Dear colleague,

A shallow, straight edge crack across the full width of a resonator's hinge adds rotational compliance in proportion to the square of its depth, and the resonance frequency falls accordingly. I derive this below as a worked problem, so that you can turn a frequency reading into a crack depth and a margin against fracture.

\paragraph{The problem.}
I represent your silicon carbide microresonator by a model: a rigid rotor joined to a rigid support by a massless hinge of rectangular section. The hinge has length $L=10\,\mu\mathrm{m}$, depth $W=2\,\mu\mathrm{m}$ in the plane of bending, and width $b=20\,\mu\mathrm{m}$ along the axis of rotation. The rotor has one degree of freedom, its angle $\theta$, and loads the hinge with a pure bending moment $M$. Its assumed moment of inertia is $J=5 \times 10^{-18}\,\mathrm{kg\,m^2}$.

The hinge is isotropic, linearly elastic and in plane strain, and its deformation is treated as geometrically linear. I assume a Young's modulus $E=400\,\mathrm{GPa}$, a Poisson ratio $\nu=0.2$ and a fracture energy $G_c=20\,\mathrm{J/m^2}$. All the results belong to this model and are not measured properties of silicon carbide.

A straight edge crack of depth $a$ runs across the full width $b$ at the root. While it is open, its mode I stress intensity factor is
\begin{equation}
K=Y\sigma\sqrt{\pi a},\qquad \sigma=\frac{6M}{bW^2},
\label{eq:K}
\end{equation}
where $\sigma$ is the nominal surface stress and positive $M$ opens the crack. For $a\le W/20$ I assume a constant geometry factor $Y=1.12$. The assumed initial depth is $a_1=10\,\mathrm{nm}$, and the depth is treated as fixed during any one cycle.

A constant bias moment $M_s$ produces a nominal stress of $3\,\mathrm{GPa}$. On it you superpose an oscillation whose stress amplitude is held at $2\,\mathrm{GPa}$. The drive balances the damping, and by the resonance frequency I mean the natural frequency of the undamped rotor. Suppose that during a run of duration $t=20000\,\mathrm{s}$ this frequency falls from $f_1$ to $f_2$, with
\begin{equation}
d=\frac{f_1-f_2}{f_1}=400\,\mathrm{ppm}.
\label{eq:reading}
\end{equation}

\begin{enumerate}
\item[(a)] Derive the compliance added by the crack and the resulting frequency shift.
\item[(b)] Find the frequency without a crack and the shift due to the initial crack.
\item[(c)] Find the final crack depth and the mean growth rate.
\item[(d)] Find how much further the frequency can fall before the peak energy release rate reaches $G_c$.
\item[(e)] With an assumed temperature coefficient of frequency $\beta=-20\,\mathrm{ppm/K}$, find the error in depth if the temperatures of the two readings differ by up to $0.1\,\mathrm{K}$.
\item[(f)] Find the depth implied by the same reading if the support is compliant, or if the bias is removed and the crack closes in compression.
\end{enumerate}

\paragraph{(a) Compliance and frequency shift.}
Define the rotational compliance by $C=\theta/M$. With the radian counted as a pure number, its unit is $(\mathrm{N\,m})^{-1}$.

Begin with the uncracked hinge. Let $x$ run along it, $y$ across its depth from the neutral plane, and $z$ along its width. In pure bending $\sigma_{yy}=0$, and the plane-strain condition $\varepsilon_{zz}=0$ requires $\sigma_{zz}=\nu\sigma_{xx}$. Hooke's law then gives
\begin{equation}
\sigma_{xx}=E'\varepsilon_{xx},\qquad E'=\frac{E}{1-\nu^2}.
\end{equation}
At curvature $\kappa$ the strain is $\varepsilon_{xx}=\kappa y$, so the moment is
\begin{equation}
M=b\int_{-W/2}^{W/2}E'\kappa y^2\,dy=\frac{E'bW^3}{12}\,\kappa .
\end{equation}
The stress at $y=W/2$ is $E'\kappa W/2=6M/(bW^2)$, the nominal stress of Eq.~\eqref{eq:K}. The curvature is uniform, so $\theta=\kappa L$, and the uncracked compliance is
\begin{equation}
C_0=\frac{12L}{E'bW^3}.
\label{eq:C0}
\end{equation}

Now let the hinge contain the crack and have compliance $C(a)$. At fixed moment it stores the elastic energy $CM^2/2$, while the load has the potential energy $-M\theta=-CM^2$. The total is $\Pi=-CM^2/2$. An advance $da$ increases the cracked area by $b\,da$, so the energy released per unit area is
\begin{equation}
G=-\frac{1}{b}\left(\frac{\partial\Pi}{\partial a}\right)_M=\frac{M^2}{2b}\,\frac{dC}{da}.
\label{eq:G}
\end{equation}
For a mode I crack in an isotropic, linearly elastic body in plane strain, Irwin's relation states that $G=K^2/E'$. Inserting Eq.~\eqref{eq:K} and comparing with Eq.~\eqref{eq:G}, we find that the moment cancels:
\begin{equation}
\frac{dC}{da}=\frac{2b}{E'M^2}\,Y^2\,\frac{36M^2}{b^2W^4}\,\pi a=\frac{72\pi Y^2a}{E'bW^4}.
\end{equation}
Integration from $C(0)=C_0$ at constant $Y$ gives the added compliance
\begin{equation}
\Delta C=C(a)-C_0=\frac{36\pi Y^2a^2}{E'bW^4}.
\label{eq:dC}
\end{equation}
Its unit is $\mathrm{m^2}/(\mathrm{N\,m^{-2}}\cdot\mathrm{m}\cdot\mathrm{m^4})=(\mathrm{N\,m})^{-1}$, as the definition of $C$ requires.

In your run the nominal stress stays between $1\,\mathrm{GPa}$ and $5\,\mathrm{GPa}$. It is tensile throughout, so the crack stays open and one compliance holds over the whole cycle. The equation of motion is
\begin{equation}
J\ddot\theta+\frac{\theta}{C_0+\Delta C}=M_s .
\end{equation}
The bias displaces the equilibrium angle to $(C_0+\Delta C)M_s$ and drops out of the oscillation about that angle. The frequency is therefore
\begin{equation}
f=\frac{f_0}{\sqrt{1+\epsilon}},\qquad f_0=\frac{1}{2\pi\sqrt{JC_0}},\qquad \epsilon=\frac{\Delta C}{C_0}.
\label{eq:f}
\end{equation}
With $\Delta f=f-f_0$, the first order in $\epsilon$ is $\Delta f/f_0=-\epsilon/2$, or
\begin{equation}
\boxed{\;\frac{\Delta f}{f_0}\simeq-\frac{18\pi Y^2a^2}{E'bW^4C_0}\;}
\label{eq:shift}
\end{equation}
for a hinge that supplies all the compliance. Taylor's theorem bounds the error of this step. The second derivative of $(1+\epsilon)^{-1/2}$ lies between $0$ and $3/4$ for $\epsilon\ge0$, so
\begin{equation}
0\le\frac{\Delta f}{f_0}+\frac{\epsilon}{2}\le\frac{3\epsilon^2}{8}.
\label{eq:bound}
\end{equation}
Equation~\eqref{eq:shift} thus overstates the drop by at most the fraction $3\epsilon/4$ of its own value.

For our uniform hinge, substitution of Eq.~\eqref{eq:C0} removes both the modulus and the width:
\begin{equation}
\epsilon=\frac{a^2}{\ell^2},\qquad \ell=\sqrt{\frac{WL}{3\pi Y^2}},\qquad
\frac{\Delta f}{f_0}\simeq-\frac{3\pi Y^2a^2}{2WL}.
\label{eq:ell}
\end{equation}
The single length $\ell$ converts a fractional frequency shift into a crack depth.

\paragraph{(b) The resonator before the run.}
The plane-strain modulus is $E'=417\,\mathrm{GPa}$. Equation~\eqref{eq:C0} gives
\begin{equation}
C_0=\frac{12\,(10\,\mu\mathrm{m})}{(417\,\mathrm{GPa})(20\,\mu\mathrm{m})(2\,\mu\mathrm{m})^3}
=1.80 \times 10^{6}\,(\mathrm{N\,m})^{-1}.
\end{equation}
Then $JC_0=9.00 \times 10^{-12}\,\mathrm{s^2}$, and the uncracked resonator has $f_0=53051.6\,\mathrm{Hz}$. The conversion length is
\begin{equation}
\ell=\sqrt{\frac{(2\,\mu\mathrm{m})(10\,\mu\mathrm{m})}{3\pi\,(1.12)^2}}=1301\,\mathrm{nm}.
\end{equation}
By Eq.~\eqref{eq:dC}, the initial crack adds $\Delta C=106\,(\mathrm{N\,m})^{-1}$. Equation~\eqref{eq:shift} turns this into a fractional drop of $29.6\,\mathrm{ppm}$, or $1.57\,\mathrm{Hz}$. Your run therefore starts at $f_1=53050.1\,\mathrm{Hz}$.

\paragraph{(c) Depth and growth rate.}
The reading of Eq.~\eqref{eq:reading} is a fall of $21.2\,\mathrm{Hz}$, to $f_2=53028.9\,\mathrm{Hz}$. Both readings refer to a cracked hinge, so I eliminate $f_0$ by taking their ratio. If crack growth from $a_1$ to $a_2$ causes the whole change, Eqs.~\eqref{eq:f} and \eqref{eq:ell} give
\begin{equation}
(1-d)^2=\frac{f_2^2}{f_1^2}=\frac{\ell^2+a_1^2}{\ell^2+a_2^2}.
\end{equation}
Solving for the final depth,
\begin{equation}
a_2=\sqrt{\frac{\ell^2+a_1^2}{(1-d)^2}-\ell^2}=38.1\,\mathrm{nm}.
\label{eq:a2}
\end{equation}
This is within the assumed range, whose limit is $W/20=100\,\mathrm{nm}$. To first order in $d$ and $a_1^2/\ell^2$ the same relation reads
\begin{equation}
a_2^2-a_1^2\simeq2d\,\ell^2=2\,(400\,\mathrm{ppm})(1301\,\mathrm{nm})^2=1353\,\mathrm{nm^2}.
\label{eq:squares}
\end{equation}
Your reading thus measures the increase of the squared depth, and you need none of $E'$, $b$ and $J$ to evaluate it. You do need $Y$, since $\ell$ is inversely proportional to it, and you need the initial depth. Setting $a_1=0$ in Eq.~\eqref{eq:a2} would give $a_2=36.8\,\mathrm{nm}$.

The crack has advanced by $28.1\,\mathrm{nm}$, at a mean speed
\begin{equation}
\bar v=\frac{a_2-a_1}{t}=\frac{28.1\,\mathrm{nm}}{20000\,\mathrm{s}}=1.41 \times 10^{-12}\,\mathrm{m/s}.
\end{equation}
The number of cycles lies between $f_2t$ and $f_1t$, which differ by the fraction $d$. Taking $N=f_1t=1.06 \times 10^{9}$, we obtain a mean advance of $2.65 \times 10^{-17}\,\mathrm{m}$ per cycle.

To relate the instantaneous crack speed $\dot a$ to the frequency drift, differentiate Eq.~\eqref{eq:f} with respect to time:
\begin{equation}
\dot f=-\frac{f_0\,a\,\dot a}{\ell^2}\left(1+\frac{a^2}{\ell^2}\right)^{-3/2}.
\end{equation}
A crack moving at the constant speed $\bar v$ would lower the frequency at $4.41 \times 10^{-4}\,\mathrm{Hz/s}$ at the start of your run and at $0.00168\,\mathrm{Hz/s}$ at the end, which is $3.81$ times as fast. An accelerating frequency drift therefore does not by itself show an accelerating crack.

\paragraph{(d) The margin against fracture.}
The energy release rate is largest at the peak stress $\sigma_{\max}=5\,\mathrm{GPa}$, where Irwin's relation and Eq.~\eqref{eq:K} give
\begin{equation}
G_{\max}=\frac{\pi Y^2\sigma_{\max}^2\,a}{E'}.
\end{equation}
At the end of the run $G_{\max}=9.02\,\mathrm{J/m^2}$, which is below $G_c$. Equivalently, the peak stress intensity factor is $1.94\,\mathrm{MPa\,m^{1/2}}$, against the model's toughness $K_c=\sqrt{E'G_c}=2.89\,\mathrm{MPa\,m^{1/2}}$. The condition $G_{\max}=G_c$ is met at the depth
\begin{equation}
a_c=\frac{E'G_c}{\pi Y^2\sigma_{\max}^2}
=\frac{(417\,\mathrm{GPa})(20\,\mathrm{J/m^2})}{\pi\,(1.12)^2\,(5\,\mathrm{GPa})^2}
=84.6\,\mathrm{nm},
\end{equation}
again below $W/20$. Inserting $a_c$ in Eq.~\eqref{eq:ell} gives the shift from $f_0$ at the onset of fracture:
\begin{equation}
\frac{\Delta f_c}{f_0}\simeq-\frac{3K_c^4}{2\pi Y^2\sigma_{\max}^4WL}=-0.211\,\%.
\end{equation}
Here $\epsilon=0.00423$, so by Eq.~\eqref{eq:bound} the first-order shift is in error by at most $0.32\,\%$ of its value, even at this depth. Equation~\eqref{eq:f} puts the onset at $f_c=52939.8\,\mathrm{Hz}$, which leaves you a further fall of $f_2-f_c=89.0\,\mathrm{Hz}$.

Since $G_{\max}$ is linear in $a$ and the first-order shift is quadratic, $\Delta f/\Delta f_c\simeq(G_{\max}/G_c)^2$. At the end of your run the crack has reached $45\,\%$ of its critical depth, while the shift has reached $20\,\%$ of its critical value.

\paragraph{(e) Temperature.}
Let the second reading be taken at a temperature higher by $\delta T$. By the definition of $\beta$, the ratio $f_2/f_1$ is multiplied by $1+\beta\,\delta T$, so to first order $d$ changes by $-\beta\,\delta T$. For $|\delta T|=0.1\,\mathrm{K}$ the magnitude of this change is $2.0\,\mathrm{ppm}$. Differentiating Eq.~\eqref{eq:squares} at fixed $a_1$ gives $a_2\,\delta a_2\simeq\ell^2\,\delta d$, and hence
\begin{equation}
|\delta a_2|\simeq\frac{\ell^2\,|\beta\,\delta T|}{a_2}
=\frac{(1301\,\mathrm{nm})^2\,(2.0\,\mathrm{ppm})}{38.1\,\mathrm{nm}}
=0.089\,\mathrm{nm}.
\end{equation}
With the same linear coefficient, a warming of $d/|\beta|=20\,\mathrm{K}$ would reproduce your entire reading without any crack growth.

\paragraph{(f) Two changed premises.}
First give the support a massless rotational compliance $C_s$, keeping the crack open. Support and hinge carry the same moment, so their rotations add and the total compliance is $C_0+C_s+\Delta C$. In Eqs.~\eqref{eq:f} and \eqref{eq:shift}, $C_0$ is then replaced by $C_0+C_s$. The first-order fractional shift is reduced by the factor $C_0/(C_0+C_s)$, and Eq.~\eqref{eq:a2} holds with $\ell^2$ replaced by $\ell^2(1+C_s/C_0)$. For an assumed ratio $C_s/C_0=0.25$, your reading implies $a_2=42.3\,\mathrm{nm}$.

Next restore the rigid support and remove the bias. Assume that the crack faces meet at zero moment and that the closed hinge has the uncracked compliance $C_0$. The motion then consists of a half oscillation with the crack open, lasting $\pi\sqrt{J(C_0+\Delta C)}$, and a half oscillation with it closed, lasting $\pi\sqrt{JC_0}$. The reciprocal of their sum is the frequency
\begin{equation}
f_{\mathrm{cl}}=\frac{2f_0}{1+\sqrt{1+\epsilon}},\qquad
\frac{f_{\mathrm{cl}}-f_0}{f_0}\simeq-\frac{\epsilon}{4}.
\end{equation}
To first order, closure halves the shift of Eq.~\eqref{eq:shift}. Equation~\eqref{eq:squares} becomes $a_2^2-a_1^2\simeq4d\,\ell^2$, and your reading implies $a_2\simeq53.0\,\mathrm{nm}$.

Each of these changes lowers the shift produced by a given crack and so raises the depth inferred from a given reading. Your drop of $400\,\mathrm{ppm}$ means a depth of $38.1\,\mathrm{nm}$ for an open crack and a rigid support, $42.3\,\mathrm{nm}$ for an open crack and the compliant support, and $53.0\,\mathrm{nm}$ for a rigid support, no bias and a crack that closes at zero moment.

The three depths keep this order at any drop, and each grows roughly as $\sqrt{d}$ once it is well above $a_1$, as you see in the plot of $a_2$ against $d$ for $a_1=10\,\mathrm{nm}$, $\ell=1301\,\mathrm{nm}$ and, for the compliant support, $C_s/C_0=0.25$. With the bias applied and a rigid support, the open crack reaches the critical depth $a_c=84.6\,\mathrm{nm}$ at $d=2080\,\mathrm{ppm}$. That critical depth does not apply to the unbiased, closing crack, whose curve is an extrapolation above $W/20$, where the assumed range of constant $Y$ ends.

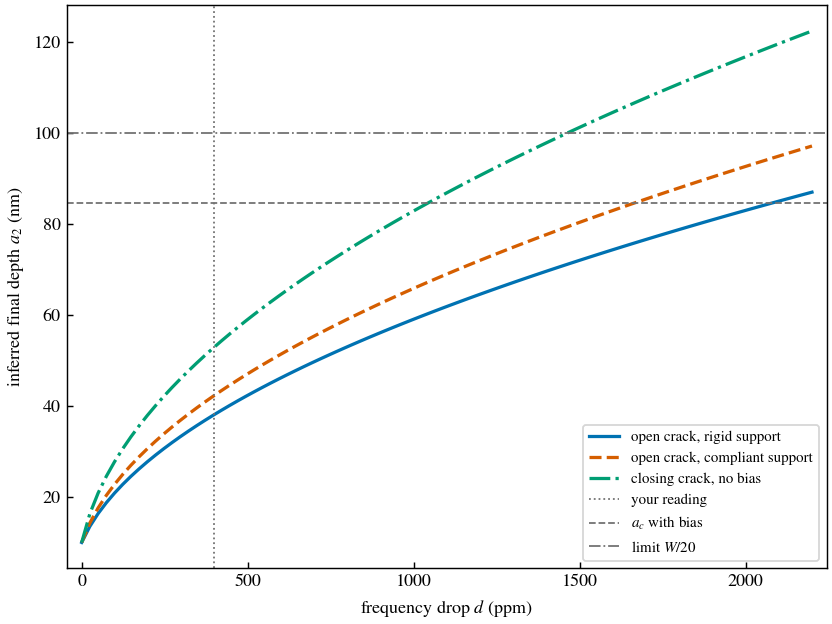

